# Equivalence of CCSD-F12 and CISD-F12 for two electrons

## Premises and conventions

Atomic units are used: energies in hartree, lengths in bohr. The Hamiltonian $H$ is the nonrelativistic one for two electrons and clamped nuclei, with lowest energy $E_0$. The state is a singlet. Its spin factor is omitted, and all spatial functions are real and have finite energy.

The orthonormal orbital basis consists of one occupied orbital $\varphi$ and virtual orbitals $\varphi_a$. The reference is $|0\rangle=\varphi(1)\varphi(2)$, and $|ab\rangle=\varphi_a(1)\varphi_b(2)$. With $o_i=|\varphi\rangle\langle\varphi|$ acting on electron $i$, the geminal function is

$$|w\rangle=Q_{12}f_{12}|0\rangle,\qquad Q_{12}=(1-o_1)(1-o_2),$$

where $f_{12}$ is a symmetric correlation factor. It is assumed that $w$ is not a linear combination of the $|ab\rangle$. In the two-electron space the cluster operators are

$$T_1=\sum_a t_a\sum_{i=1}^{2}\big(|\varphi_a\rangle\langle\varphi|\big)_i,\qquad T_2=\sum_{ab}t_{ab}|ab\rangle\langle 0|,\qquad T_2'=t'|w\rangle\langle 0|,$$

with $t_{ab}=t_{ba}$ and $T=T_1+T_2+T_2'$. The amplitude $t'$ is optimised together with the others.

Let $W$ be the space spanned by $|0\rangle$, the singles $|S_a\rangle=\varphi_a(1)\varphi(2)+\varphi(1)\varphi_a(2)$, the symmetric doubles $|ab\rangle+|ba\rangle$, and $|w\rangle$. CISD-F12 makes the energy stationary in $W$. CCSD-F12 is taken here in its projected form,

$$\langle 0|(H-E)e^{T}|0\rangle=0,\qquad \langle\mu|(H-E)e^{T}|0\rangle=0, \tag{1}$$

where $\mu$ runs over the singles, the doubles and $w$. The similarity-transformed form is treated separately below.

## Step 1: the exponential terminates

$T_2$ and $T_2'$ act through $\langle 0|$, so they annihilate every function orthogonal to $|0\rangle$. All functions made by $T$ are of this kind. $T_1$ needs an electron in $\varphi$. There is none in $|ab\rangle$, and none in $w$, because $o_iw=0$. Hence all mixed products vanish on $|0\rangle$, as do the products of two pair operators. Since $T_1$ can promote each electron once, $T_1^3|0\rangle=0$. What remains is

$$e^{T}|0\rangle=\left(1+T_1+\tfrac12T_1^2+T_2+T_2'\right)|0\rangle. \tag{2}$$

## Step 2: cluster states are the normalised vectors of $W$

In $\tfrac12T_1^2$ the two cross terms are equal, which gives $\tfrac12T_1^2|0\rangle=\sum_{ab}t_at_b|ab\rangle$. This is a combination of ordinary doubles. Therefore

$$e^T|0\rangle=|0\rangle+\sum_aC_a|S_a\rangle+\sum_{ab}C_{ab}|ab\rangle+C'|w\rangle,$$

$$C_a=t_a,\qquad C_{ab}=t_{ab}+t_at_b,\qquad C'=t'. \tag{3}$$

These relations are inverted by $t_a=C_a$, $t_{ab}=C_{ab}-C_aC_b$ and $t'=C'$. Every vector of $W$ whose reference coefficient is 1 is thus reached by one set of amplitudes.

## Step 3: the equations coincide

Insert (3) into (1). The bras in (1) span $W$, so (1) becomes

$$(\mathbf H-E\,\mathbf S)\,\mathbf C=0, \tag{4}$$

with $\mathbf H$ and $\mathbf S$ the Hamiltonian and overlap matrices in $W$. This is the CISD-F12 eigenvalue problem. Conversely, an eigenvector of (4) with a nonzero reference coefficient can be scaled to make that coefficient 1, and (3) then supplies amplitudes that solve (1).

Each CCSD-F12 energy is therefore a CISD-F12 eigenvalue. If the lowest eigenvector has a nonzero reference coefficient, its eigenvalue is among the CCSD-F12 energies. With the true matrix elements of $H$, the Rayleigh–Ritz principle gives

$$E=\frac{\langle\Psi|H|\Psi\rangle}{\langle\Psi|\Psi\rangle}\ge E_0,\qquad \Psi=e^T|0\rangle. \tag{5}$$

## Step 4: the similarity-transformed equations

Now replace (1) by $E=\langle0|e^{-T}He^T|0\rangle$ and $\langle\mu|e^{-T}He^{T}|0\rangle=0$. Define the residual $|r\rangle=(H-E)e^T|0\rangle$. Because $\langle0|T=0$, the energy equation still reads $\langle0|r\rangle=0$. Because $\langle\mu|0\rangle=0$, the other equations read $\langle\mu|e^{-T}|r\rangle=0$. The terms of $e^{-T}$ in $T_2$, $T_2'$ and $T_1^2$ end in $\langle0|$ and drop out, so

$$\langle\mu|e^{-T}|r\rangle=\langle\mu|r\rangle-\langle\mu|T_1|r\rangle. \tag{6}$$

- For a single, $\langle S_a|T_1$ is proportional to $\langle0|$, and (6) reduces to $\langle S_a|r\rangle=0$.
- For a double, $\langle ab|T_1$ projects on singles once $r$ is symmetric, and these projections are already zero. Hence $\langle ab|r\rangle=0$.
- For the geminal function, $T_1^\dagger|w\rangle$ has one electron in $\varphi$ and the other in a function that may lie outside the orbital basis. The term $\langle w|T_1|r\rangle$ then need not vanish.

The two forms agree if $T_1=0$. They also agree if $Q_{12}$ is replaced by $(1-P_1)(1-P_2)$, where $P$ projects on the whole orbital basis, since then $T_1^\dagger w=0$. Without such a condition, the equivalence and the bound (5) are established for form (1).

## Step 5: how approximated integrals remove the bound

Consider deleting the P-type term $P=\langle w|r_{12}^{-1}|w\rangle$ from $H_{ww}$. It is positive. Using the old eigenvector $\mathbf C$ as a trial vector for the altered matrix shows that its lowest eigenvalue $\tilde E$ obeys

$$\tilde E\le E-\frac{C'^2P}{\mathbf C^{\mathsf T}\mathbf S\mathbf C}. \tag{7}$$

This can lead below $E_0$, as the following construction for an atomic ion proves. Let $\Psi_0$ be its spherically symmetric ground state, $\varphi$ a nodeless s orbital, and $f_{12}=\Psi_0/[\varphi(1)\varphi(2)]$. With $G(1)=\int\varphi(2)\Psi_0\,d\mathbf r_2$, expanding $Q_{12}$ gives

$$\Psi_0=w+\varphi(1)G(2)+G(1)\varphi(2)-\langle0|\Psi_0\rangle\,\varphi(1)\varphi(2).$$

If the orbital basis spans $\varphi$ and $G$, then $\Psi_0$ lies in $W$ with $C'\neq0$. Here $w$ is not a combination of orbital products. Otherwise $\Psi_0$ would depend on $r_1$ and $r_2$ alone, and so would every term of $H\Psi_0=E_0\Psi_0$ except $\Psi_0/r_{12}$, a contradiction. So $E=E_0$, and (7) gives $\tilde E<E_0$.

A resolution of the identity replaces $P$ by $\sum_k\langle w|k\rangle\langle k|r_{12}^{-1}|w\rangle$ with a finite auxiliary set. A set orthogonal to $w$ yields zero, which is the same deletion. The bound is therefore not guaranteed for approximated integrals.

## Illustration: the Li⁺ ion

The nuclear charge is $Z=3$, and the exact energy of this Hamiltonian is given as $E_0=-7.27991$ hartree. The following small basis is a model choice. Put $x=Zr$ and

$$\varphi=\sqrt{Z^3/\pi}\,e^{-x},\qquad \varphi_2=p\,\varphi,\quad p=\tfrac{2}{\sqrt3}\left(x-\tfrac32\right),\qquad f_{12}=x_{12}=Zr_{12}.$$

Angle brackets denote averages with weight $\varphi^2(1)\varphi^2(2)$. For a function of one radius, $\langle F\rangle=\int_0^\infty4x^2e^{-2x}F\,dx$. Every basis function has the form $F\varphi\varphi$. In scaled coordinates $(-\tfrac12\nabla^2-1/x)\varphi=-\tfrac12\varphi$, and integration by parts gives

$$H_{FG}=Z^2(K_{FG}-S_{FG})+ZV_{FG},$$

$$K_{FG}=\tfrac12\sum_i\langle\nabla_iF\cdot\nabla_iG\rangle,\quad S_{FG}=\langle FG\rangle,\quad V_{FG}=\langle FG/x_{12}\rangle.$$

The four factors are $F_0=1$, $F_1=(p_1+p_2)/\sqrt2$, $F_2=p_1p_2$ and $F_w=x_{12}-g_1-g_2+\kappa$. Here $g$ and $k$ are the averages of $x_{12}$ and $p_2x_{12}$ over electron 2, and $\kappa=\langle g\rangle=2.1875$. Likewise $u_a$ is the average of $a_2/x_{12}$, with $q=p^2$. Averaging over spheres first, with $x_{12}\to x_>+x_<^2/(3x_>)$ and $1/x_{12}\to1/x_>$, gives

$$g=x+\frac1x-e^{-2x}\left(\frac12+\frac1x\right),\qquad k=\frac1{\sqrt3}\left[\frac2x-e^{-2x}\left(x+\frac52+\frac2x\right)\right],$$

$$u_1=\frac{1-e^{-2x}(1+x)}{x},\quad u_p=-\frac{(2x+1)e^{-2x}}{\sqrt3},\quad u_q=\frac{1-e^{-2x}(1+x+\frac43x^3)}{x},$$

$$u_g=\frac1x\left[\kappa-e^{-2x}\left(x^2+2x+\tfrac52\right)+e^{-4x}\left(\tfrac x8+\tfrac5{16}\right)\right].$$

**Overlap and kinetic elements.** $S_{00}=S_{11}=S_{22}=1$, $S_{2w}=\langle pk\rangle$, $S_{ww}=6-2\langle g^2\rangle+\kappa^2$; $K_{11}=\frac23$, $K_{22}=\frac43$, $K_{2w}=\langle p'k'\rangle$, $K_{ww}=1-\langle g'^2\rangle$. The other elements vanish, because $\langle p\rangle=0$ and $w$ is orthogonal to $\varphi$ in each electron.

**Repulsion elements.**

$$V_{00}=\langle u_1\rangle,\quad V_{01}=\sqrt2\langle pu_1\rangle,\quad V_{02}=\langle pu_p\rangle,\quad V_{11}=\langle p^2u_1\rangle+\langle pu_p\rangle,$$

$$V_{12}=\sqrt2\langle p^2u_p\rangle,\quad V_{22}=\langle p^2u_q\rangle,\quad V_{0w}=1-2\langle gu_1\rangle+\kappa\langle u_1\rangle,$$

$$V_{1w}=\sqrt2\left(\kappa\langle pu_1\rangle-\langle pgu_1\rangle-\langle gu_p\rangle\right),\quad V_{2w}=\kappa\langle pu_p\rangle-2\langle pgu_p\rangle,$$

$$V_{ww}=-\kappa+2\langle g^2u_1\rangle+2\langle gu_g\rangle-4\kappa\langle gu_1\rangle+\kappa^2\langle u_1\rangle.$$

**Energies.** The reference energy is $H_{00}=-7.12500$ hartree. CISD without $w$ gives $-7.22874$ hartree. The lowest root of (4) is

$$E=-7.25758\ \text{hartree},$$

which lies $22.3$ millihartree above $E_0$, in accord with (5).

**Amplitudes.** With $C_0=1$, the eigenvector has $C_1=0.12207$, $C_2=-0.01285$ and $C'=0.07677$. Since $F_1$ carries the factor $1/\sqrt2$, (3) gives $t_2=C_1/\sqrt2=0.08632$ for the single, $t_{22}=C_2-t_2^2=-0.02030$ for the double, and $t'=C'$. These amplitudes solve (1) with the same $E$.

**Transformed equations.** In this basis $T_1^\dagger w=t_2(y_1+y_2)\varphi\varphi$ with $y=k-\langle k\rangle$. The elements of $H$ between $(y_1+y_2)\varphi\varphi$ and the four basis functions are

$$H_{y0}=2Z\langle yu_1\rangle,\qquad H_{y2}=2Z\langle ypu_p\rangle,$$

$$H_{y1}=Z^2\left(\tfrac{K_{2w}}{\sqrt2}-\sqrt2S_{2w}\right)+\sqrt2Z\left(\langle ypu_1\rangle+\langle yu_p\rangle\right),$$

$$H_{yw}=2Z\left(\kappa\langle yu_1\rangle-\langle ygu_1\rangle-\langle yu_g\rangle\right).$$

The one nonzero overlap is $S_{y1}=\sqrt2S_{2w}$. At the solution of (1), the geminal residual (6) is

$$-t_2\left[H_{y0}+C_1(H_{y1}-ES_{y1})+C_2H_{y2}+C'H_{yw}\right]=5.36 × 10⁻⁴\ \text{hartree}.$$

It is not zero, so these amplitudes do not solve the transformed equations with this $Q_{12}$.

**Deleted P-type term.** In scaled form $P=ZV_{ww}$. Removing it from $H_{ww}$ lowers the root to $\tilde E=-7.26369$ hartree. This is below the lowest expectation value of $H$ in $W$, so $\tilde E$ is not the energy of any vector in $W$. It still lies above $E_0$ in this small basis, but (5) no longer guarantees that.

The fraction of $P$ removed from $H_{ww}$ runs from 0 to 1 in the figure, which shows the lowest root relative to $E_0$ for $Z=3$ and the same four basis functions. The root starts at $E$ and falls steadily below it as more of $P$ is removed, but stays above $E_0$ even at full deletion.

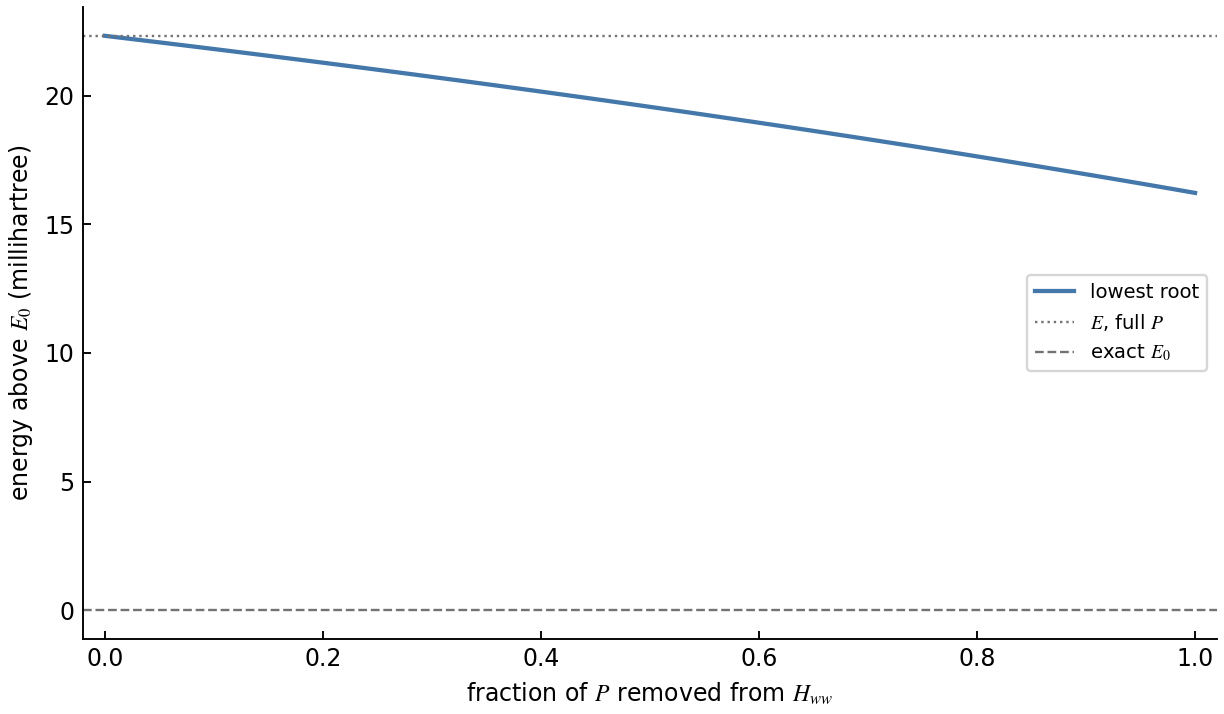

